# How much power can a resonant vibration harvester deliver, and when does a plain resistor suffice?

A piezoelectric cantilever on the housing of a vacuum pump can feed a wireless sensor node. Seven problems establish its power limit, the coupling a resistive load needs to reach that limit, and the two operating points that then exist. The last problem applies the results to a strongly coupled PMN-PT cantilever.

## Model and conventions

One bending mode is kept. It has effective mass $m$, short-circuit stiffness $K$, viscous damping constant $c$, force factor $\theta$ (force per volt) and clamped capacitance $C_0$, the capacitance at blocked motion. The base acceleration is $a(t)=A\cos\omega t$, so $A$ is a peak value. With $x$ the displacement relative to the base and $V$ the voltage across a load resistor $R$,

$$m\ddot x+c\dot x+Kx+\theta V=-m\,a(t),\qquad \theta\dot x=C_0\dot V+\frac{V}{R}.$$

All coefficients are constant and the response is linear. The derived quantities are

$$\omega_0=\sqrt{\frac{K}{m}},\quad Q=\frac{m\omega_0}{c},\quad k_e^2=\frac{\theta^2}{KC_0},\quad \Omega=\frac{\omega}{\omega_0},\quad r=\omega C_0R.$$

Here $Q$ describes mechanical loss alone, and $\omega_0$ is the short-circuit resonance. Complex amplitudes carry a hat and multiply $e^{i\omega t}$; the physical quantity is the real part. Power means the average over a period.

## Problem 1: The limit set by mechanical loss

Replace the resistor by any circuit without a source of its own. Assume that the motion is periodic with the period of the base acceleration. Show that the harvested power cannot exceed

$$P_{\lim}=\frac{m^2A^2}{8c}=\frac{mA^2Q}{8\omega_0}.$$

**Solution.** Multiply the mechanical equation by $\dot x$ and average over a period. The kinetic and elastic energies return to their initial values, so their terms vanish. The power entering the electrical side is

$$P=\langle\theta V\dot x\rangle=\langle -m\,a\,\dot x\rangle-c\langle\dot x^2\rangle .$$

Let the component of $\dot x$ at frequency $\omega$ have amplitude $v$ and phase $\varphi$ relative to $-a(t)$. Harmonics of the velocity average to zero against the sinusoidal acceleration, so the first term is $\tfrac12mAv\cos\varphi$. In the second term harmonics add loss, so $\langle\dot x^2\rangle\ge v^2/2$. Therefore

$$P\le\tfrac12mAv-\tfrac12cv^2=\frac{m^2A^2}{8c}-\frac c2\left(v-\frac{mA}{2c}\right)^2\le\frac{m^2A^2}{8c}.$$

Inserting $c=m\omega_0/Q$ gives the second form of the limit. A circuit without a source cannot deliver more average power to its load than it receives, so the limit holds for the load as well.

Equality requires a sinusoidal velocity in phase with $-a(t)$ and with amplitude

$$v_{\rm opt}=\frac{mA}{2c}=\frac{AQ}{2\omega_0}.$$

The mechanical loss is then $\tfrac12cv_{\rm opt}^2=m^2A^2/(8c)$, equal to the harvested power. At the limit, half of the power supplied by the base reaches the circuit.

The coupling $k_e^2$ does not appear in $P_{\lim}$. It decides whether a given type of load can reach the limit, which is the subject of the next problems.

## Problem 2: What the resistor does to the mechanics

Express the force $\theta V$ produced by a resistive load as a mechanical impedance, and interpret its two parts.

**Solution.** Let $\hat u$ be the velocity amplitude. The electrical equation gives $\hat V=\theta\hat u/(1/R+i\omega C_0)$. The back force per velocity is

$$Z_e=\frac{\theta\hat V}{\hat u}=\frac{\theta^2}{1/R+i\omega C_0}=\frac{\theta^2}{\omega C_0}\,\frac{r-ir^2}{1+r^2}.$$

The real part is electrical damping. It vanishes for $r\to0$ and for $r\to\infty$, and at fixed frequency it is largest at $r=1$.

The imaginary part is negative. A spring of stiffness $K'$ has impedance $-iK'/\omega$, so the load acts as an additional spring with

$$K'=\frac{\theta^2}{C_0}\,s=k_e^2K\,s,\qquad s=\frac{r^2}{1+r^2}.$$

The variable $s$ runs from 0 at short circuit to 1 at open circuit. The resonance of the undamped beam therefore moves from $\omega_0$ to

$$\omega_{oc}=u\,\omega_0,\qquad u=\sqrt{1+k_e^2}.$$

At $\omega_0$ the undamped, undriven beam can vibrate with current but no voltage, which is the electrical resonance. At $\omega_{oc}$ it can vibrate with voltage but no current, which is the antiresonance.

One resistor thus sets both the damping and the stiffness.

## Problem 3: Power in the resistor

Find the power in the resistor as a fraction of $P_{\lim}$, and state the conditions for reaching the limit.

**Solution.** The mechanical equation gives

$$\hat u=\frac{-mA}{c+i(\omega m-K/\omega)+Z_e}.$$

Divide the impedances by $c$. With $m\omega_0/c=K/(\omega_0c)=Q$, the electrical damping relative to the mechanical damping is

$$g=\frac{\operatorname{Re}Z_e}{c}=\frac{k_e^2Q}{\Omega}\,\frac{r}{1+r^2},$$

and the total reactance relative to $c$ is

$$X=Q\left(\Omega-\frac{1+k_e^2s}{\Omega}\right).$$

The power $\tfrac12\operatorname{Re}(Z_e)|\hat u|^2$ then becomes

$$\frac{P}{P_{\lim}}=\frac{4g}{(1+g)^2+X^2}.$$

The denominator exceeds the numerator by $(1-g)^2+X^2$. The ratio therefore equals 1 if and only if

$$g=1\quad\text{and}\quad X=0.$$

The first condition matches electrical to mechanical damping. The second tunes the drive to the resonance of the beam as stiffened by the load.

## Problem 4: The coupling criterion

The frequency and the resistance may both be chosen freely. For which values of $k_e^2$ and $Q$ can the two conditions be met together?

**Solution.** Satisfy $X=0$ first. For each resistance this fixes the frequency through

$$\Omega^2=1+k_e^2s .$$

Call these points tuned. As the load goes from short to open circuit, $\Omega$ rises from 1 to $u$.

Next evaluate $g$ on the tuned points. Since $r/(1+r^2)=\sqrt{s(1-s)}$, and since $k_e^2s=\Omega^2-1$ and $k_e^2(1-s)=u^2-\Omega^2$,

$$g^2=Q^2\,\frac{(\Omega^2-1)(u^2-\Omega^2)}{\Omega^2}.$$

Expanding the fraction and completing a square gives

$$g^2=Q^2\left[(u-1)^2-\left(\Omega-\frac{u}{\Omega}\right)^2\right].$$

The largest damping ratio is found where the last bracket vanishes, at $\Omega^2=u$:

$$g_{\max}=Q(u-1)=Q\,\frac{\omega_{oc}-\omega_0}{\omega_0}.$$

The limit can be reached if and only if $g_{\max}\ge1$, or

$$\omega_{oc}-\omega_0\ge\frac{\omega_0}{Q}.$$

The coupling must separate the open-circuit and short-circuit resonances by at least $\omega_0/Q$. To express this through $k_e^2$, write $u\ge1+1/Q$ and square both sides:

$$\boxed{\,k_e^2Q\ge2+\frac1Q\,}$$

For $Q\to\infty$ the threshold tends to 2.

The quantity $\Omega-u/\Omega$ increases steadily with $\Omega$. Hence $g$ rises from zero to $g_{\max}$ and falls back to zero as the load goes from short to open circuit. It passes through 1 twice above the threshold, once at the threshold and never below it.

## Problem 5: The two optimal pairs

Above the threshold, find both frequencies and both resistances.

**Solution.** Setting $g=1$ gives

$$\Omega-\frac u\Omega=\pm d,\qquad d=\sqrt{(u-1)^2-\frac1{Q^2}}.$$

These are quadratic equations for $\Omega$. Their positive roots are

$$\Omega_\pm=\frac12\left[\sqrt{(u+1)^2-\frac1{Q^2}}\pm d\right],$$

because $d^2+4u=(u+1)^2-1/Q^2$. Two relations follow directly:

$$\omega_-\omega_+=\omega_0\,\omega_{oc},\qquad \omega_+-\omega_-=\omega_0d .$$

For $Q\to\infty$ at fixed $k_e^2$, $d\to u-1$. Then $\omega_-$ tends to the resonance $\omega_0$ and $\omega_+$ to the antiresonance $\omega_{oc}$.

For the resistances, use $r^2=s/(1-s)=(\Omega^2-1)/(u^2-\Omega^2)$. The condition $g=1$ gives $\sqrt{u^2-\Omega^2}=\Omega/(Q\sqrt{\Omega^2-1})$, so $r=Q(\Omega^2-1)/\Omega$. With $R=r/(\omega C_0)$,

$$R_\pm=\frac{Q}{\omega_0C_0}\left(1-\frac1{\Omega_\pm^2}\right).$$

The lower frequency takes the smaller resistance. Inserting $\Omega_+=u/\Omega_-$ into the expression for $r^2$ gives $r_-r_+=1/u$, and hence

$$R_-R_+=\frac1{(\omega_{oc}C_0)^2}.$$

The two resistances lie on either side of $1/(\omega_{oc}C_0)$, at equal distances on a logarithmic scale. At the threshold $d=0$, and the pairs merge at $\omega=\sqrt{\omega_0\omega_{oc}}$ and $R=1/(\omega_{oc}C_0)$.

## Problem 6: Weak coupling

Below the threshold, which resistor is best? Evaluate the result for a model cantilever with an aluminium nitride film, with assumed values $k_e^2=$ 0.005 and $Q=$ 100.

**Solution.** On tuned points $P/P_{\lim}=4g/(1+g)^2$. This function increases with $g$ as long as $g<1$. Below the threshold every tuned point has $g<1$, so the best one has the largest $g$. From Problem 4 it lies at $\Omega^2=u$. There $r^2=(u-1)/(u^2-u)=1/u$, and therefore

$$R=\frac1{\omega_{oc}C_0},\qquad \frac{P}{P_{\lim}}=\frac{4g_{\max}}{(1+g_{\max})^2},\qquad g_{\max}=Q(u-1).$$

A detuned point must also be considered, since $g$ itself depends on frequency. Take $Q\to\infty$ with $\kappa=k_e^2Q$ fixed, and write $\Omega=1+y/(2Q)$. For fixed $y$ and $r$,

$$g\to\kappa\,\frac r{1+r^2},\qquad X\to y-\kappa s .$$

In this limit $g$ no longer depends on the frequency offset $y$, so detuning merely adds $X^2$ to the denominator. For $\kappa<2$ the optimum over frequency and resistance is $X=0$ and $r=1$, which means $R=1/(\omega C_0)$. The power fraction is

$$\frac{P}{P_{\lim}}=\frac{8\kappa}{(2+\kappa)^2}.$$

For the nitride model, $k_e^2Q=$ 0.500, which is below the threshold of 2.01. The largest damping ratio on tuned points is $g_{\max}=$ 0.250. The matched resistor then collects 64.0 percent of $P_{\lim}$. The remaining shortfall comes from electrical damping that is weaker than the mechanical damping.

## Problem 7: A strongly coupled PMN-PT cantilever

A cantilever with a lead magnesium niobate–lead titanate (PMN-PT) layer is mounted on a pump housing. The peak base acceleration is 2 m/s², the same at every frequency considered. The model cantilever has these assumed parameters:

- effective mass $m=$ 0.02 kg
- short-circuit resonance $\omega_0/2\pi=$ 120 Hz
- mechanical quality factor $Q=$ 40
- coupling $k_e^2=$ 0.25
- clamped capacitance $C_0=$ 20 nF

Find the power limit, test the criterion, and specify the load. Then examine the choice $R=1/(\omega_{oc}C_0)$.

**Solution.**

*Limit.* Problem 1 gives

$P_{\lim}=mA^2Q/(8\omega_0)=$ 0.531 mW.

*Criterion.* The product $k_e^2Q$ is 10.0, above the threshold $2+1/Q=$ 2.02. A resistor can therefore reach the limit, at two operating points. With the same coupling, this remains true down to $Q=1/(u-1)=$ 8.47, although $P_{\lim}$ falls in proportion to $Q$.

*Frequencies and loads.* The open-circuit resonance lies at 134.16 Hz. The formulas of Problem 5 give the two pairs. The peak voltage follows from $P=\hat V^2/(2R)$, with $\hat V$ taken as real and positive. The peak displacement relative to the base is $v_{\rm opt}/\omega$.

| Quantity | Lower pair | Upper pair |
|---|---:|---:|
| Frequency (Hz) | 120.15 | 133.99 |
| Load resistance (kΩ) | 6.70 | 525 |
| Power (mW) | 0.531 | 0.531 |
| Peak voltage (V) | 2.67 | 23.6 |
| Peak displacement (mm) | 0.0703 | 0.0630 |

Both pairs deliver the same power, equal to $P_{\lim}$. They differ in electrical level: the lower pair supplies a smaller voltage and a larger current. The voltage ratio is $\sqrt{R_+/R_-}=$ 8.85. The designer can thus select the pair that suits the input range of the power converter, provided that the converter presents the required resistance and the beam is tuned to the pump frequency.

*The intermediate resistor.* The choice $R=1/(\omega_{oc}C_0)=$ 59.3 kΩ was the best tuned load under weak coupling. Here, at its tuned frequency $\sqrt{\omega_0\omega_{oc}}/2\pi=$ 126.88 Hz, the damping ratio is $g_{\max}=$ 4.72. The electrical damping exceeds the mechanical damping, and the power drops to 0.306 mW, or 57.7 percent of the limit.

This point is the minimum between the two maxima on the tuned curve, because $4g/(1+g)^2$ decreases with $g$ once $g>1$. For this strongly coupled model, the load must therefore be set to $R_-$ or $R_+$, with the drive at the matching frequency, to collect the full $mA^2Q/(8\omega_0)$.

The power fraction $P/P_{\lim}$ on tuned points is plotted against the scaled load resistance $\omega_{oc}C_0R$ for three couplings, with $Q=$ 40 held fixed and the drive frequency adjusted to each load. For the PMN-PT model, two maxima reach the limit on either side of the minimum at $\omega_{oc}C_0R=1$. At the threshold coupling they merge into one maximum that just reaches the limit, and below it the single maximum falls short.

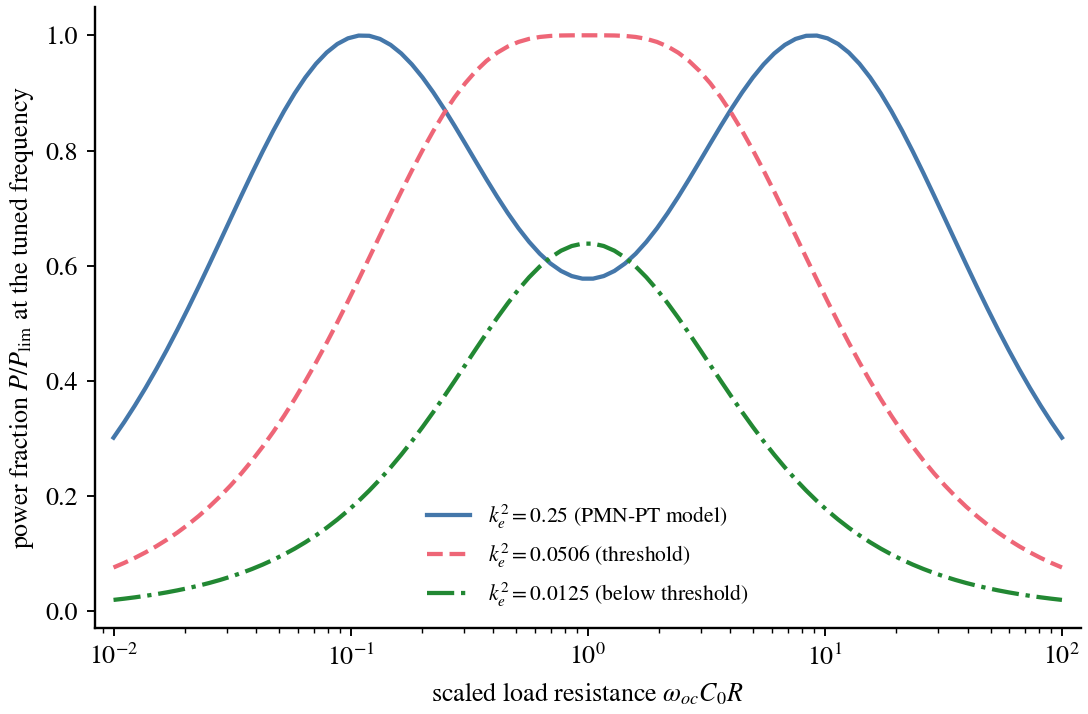

